Specular streak from finite domains: response to size, energy and angle

QUESTION

A Si(001) surface is modelled as flat square domains of side 20 nm. Electrons of 15 keV arrive at a glancing angle of 2°. The specular beam is a streak: long in exit angle, narrow across.

Predict how its length, width and aspect ratio respond to each change below, made singly from this starting state.

(a) Domain length along the beam: 20 → 40 nm.
(b) Domain width across the beam: 20 → 40 nm.
(c) Electron energy: 15 → 30 keV.
(d) Glancing angle: 2° → 4°.
(e) Glancing angle: 2° → 1°.

PREMISES AND CONVENTIONS

– Incident beam: parallel and monoenergetic. Wave number k = 2π/λ.
– x: surface direction along the beam. y: surface direction across it.
– θ₀: glancing angle of incidence, and hence of specular exit. θ: glancing angle of a general exit direction. Both are measured from the surface.
– β: angle between the exit direction and the plane of incidence.
– Each domain has length L along x and width W along y. All domains are equal.
– Single scattering, with equal strength from every surface element and at every exit angle considered. Near the specular rod the sum over surface cells is replaced by an integral.
– Phases of different domains are independent and uniformly distributed. Cross terms average to zero, so domain intensities add.

RESULT USED

1. One domain, along x:

∫ exp(−iqₓx) dx from −L/2 to L/2 = L sin(u)/u, with u = qₓL/2.

Relative intensity: (sin u/u)². Edges of the streak are defined by the level 4/π² of the peak. They lie at u = ±π/2, so the full width is Δqₓ = 2π/L. Likewise Δq_y = 2π/W.

2. From momentum to angle. In the plane of incidence

qₓ = k(cos θ − cos θ₀), so |dqₓ/dθ| = k sin θ₀ at the specular direction.

Across the plane

q_y = k sin β, so dq_y/dβ = k at β = 0.

At fixed θ = θ₀, qₓ is stationary at β = 0. To first order the transverse cut therefore depends on q_y alone.

3. Divide widths by slopes:

Δθ = λ/(L sin θ₀)
Δβ = λ/W
A = Δθ/Δβ = W/(L sin θ₀)

For square domains A = 1/sin θ₀. The factor is foreshortening: seen along the exit direction, a domain of length L has the projected length L sin θ₀.

4. Without linearising, the upper and lower edges obey

cos θ₊ = cos θ₀ − λ/(2L)
cos θ₋ = cos θ₀ + λ/(2L)

The lower edge exists above the horizon (θ = 0) if λ/(2L) < 1 − cos θ₀.

5. Wavelength at kinetic energy E, with electron mass m:

λ = hc/√[E(E + 2mc²)]

REASONING

(a) L doubles, W stays. The streak shortens to half. Its width stays. A halves.

(b) W doubles, L stays. The streak keeps its length and narrows to half. A doubles. A more elongated streak thus need not mean shorter domains: at fixed angle, A gives the ratio W/L and neither size by itself.

(c) λ falls. Length and width shrink by the same factor, so A stays. For a doubled energy the factor is

λ(2E)/λ(E) = √[(E + 2mc²)/(4(E + mc²))]

This is below 1/√2, because E + 2mc² < 2(E + mc²).

(d) sin θ₀ rises, so foreshortening weakens. The streak shortens and its width stays. For a doubled angle the first-order factor is

sin θ₀/sin 2θ₀ = 1/(2 cos θ₀)

which is slightly above one half. A changes by the same factor.

(e) sin θ₀ falls, so the streak lengthens. First order predicts nearly a doubling. But the specular direction moves towards the horizon while the streak grows, so the existence of the lower edge has to be checked before the factor is used.

CALCULATION

Starting state: λ = 9.94 pm. The angular width across is λ/W = 0.497 mrad. Foreshortening multiplies it by 1/sin θ₀ = 28.7, which gives a length of 14.2 mrad.

All angles in mrad. "First order" is λ/(L sin θ₀); "edges" is θ₊ − θ₋; A uses the first-order length.

| Case | Length, first order | Length, edges | Width | A |
|---|---|---|---|---|
| start | 14.2 | 14.6 | 0.497 | 28.7 |
| (a) | 7.12 | 7.16 | 0.497 | 14.3 |
| (b) | 14.2 | 14.6 | 0.249 | 57.3 |
| (c) | 10.0 | 10.1 | 0.349 | 28.7 |
| (d) | 7.13 | 7.13 | 0.497 | 14.3 |

The signs agree with the reasoning in every row.

Size of the response in (c): length and width are multiplied by 0.702.

Size of the response in (d): the first-order length is multiplied by 0.5003.

Check on linearisation: in the starting state the edge length exceeds the first-order length by 2.2 percent. In (a) the edge length is multiplied by 0.492, not by exactly one half. Both differences come from the curvature of cos θ across the streak.

Case (e), lower edge. The two sides of the existence condition are

λ/(2L) = 2.49 × 10⁻⁴
1 − cos θ₀ = 1.52 × 10⁻⁴

The condition fails. There is no lower edge at the chosen level: the horizon cuts the streak first. The relative intensity there is

(sin g/g)², with g = πL(1 − cos θ₀)/λ

Its value is 0.727, still above 4/π² = 0.405.

What remains above the horizon reaches from θ = 0 to θ₊ = 28.3 mrad. The starting streak had an edge length of 14.6 mrad, so the visible length is multiplied by 1.94.

The first-order formula gives 28.5 mrad. Centred on the specular direction, that interval would begin at 3.21 mrad, above the horizon. It thus has a lower edge, which the existence condition rules out. It therefore does not describe the visible streak, even though the predicted sign is right.

At the horizon, θ = 0, the curve for θ₀ = 1° is still above the edge level, whereas the curves for 2° and 4° cross that level on both sides of their main peak. Plotted is the relative intensity (sin u/u)² in the plane of incidence against the exit angle θ, for L = 20 nm and an electron energy of 15 keV. The main peak narrows as θ₀ increases.

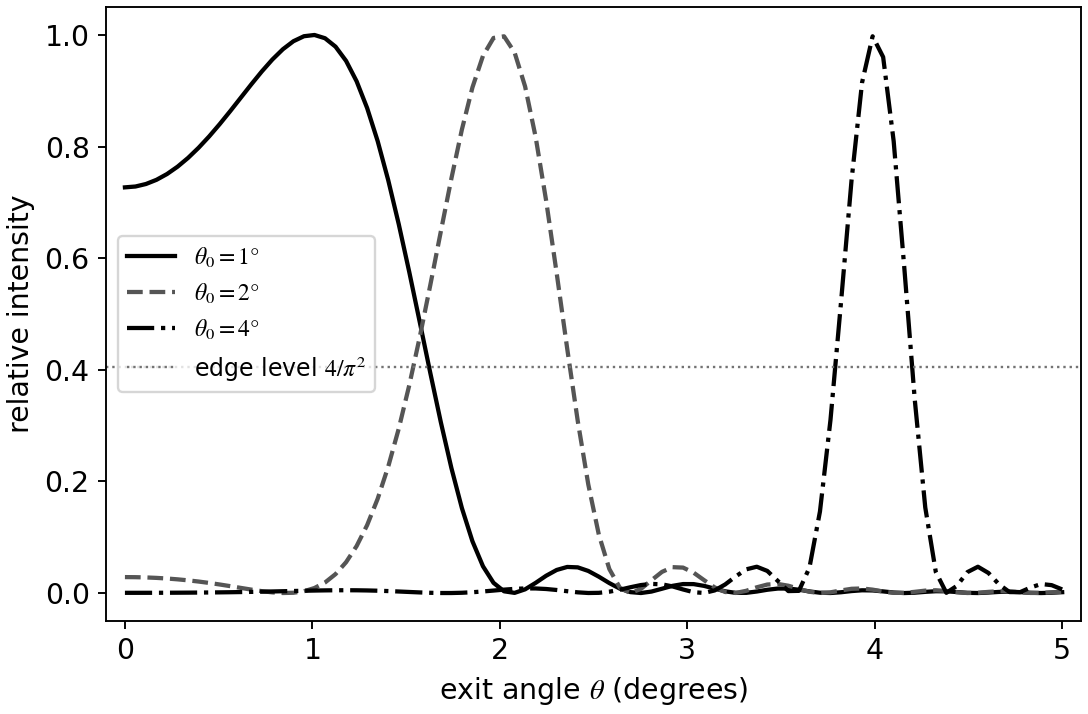

The angle at which the lower edge just touches the horizon follows from 1 − cos θ₀ = 2 sin²(θ₀/2):

θ_h = 2 arcsin √[λ/(4L)] = 1.28°

For these domains and this energy, the length θ₊ − θ₋ is defined for θ₀ ≥ θ_h.

ANSWER

(a) Shorter by a factor of two in first order; width unchanged; A halved.
(b) Length unchanged; width halved; A doubled.
(c) Length and width reduced by the wavelength ratio in first order; A unchanged.
(d) Shorter by the factor 1/(2 cos θ₀) in first order, with θ₀ the starting angle; width unchanged; A reduced by the same factor.
(e) Longer, but cut by the horizon; width unchanged. The ratio 1/sin θ₀ no longer describes a streak with two edges.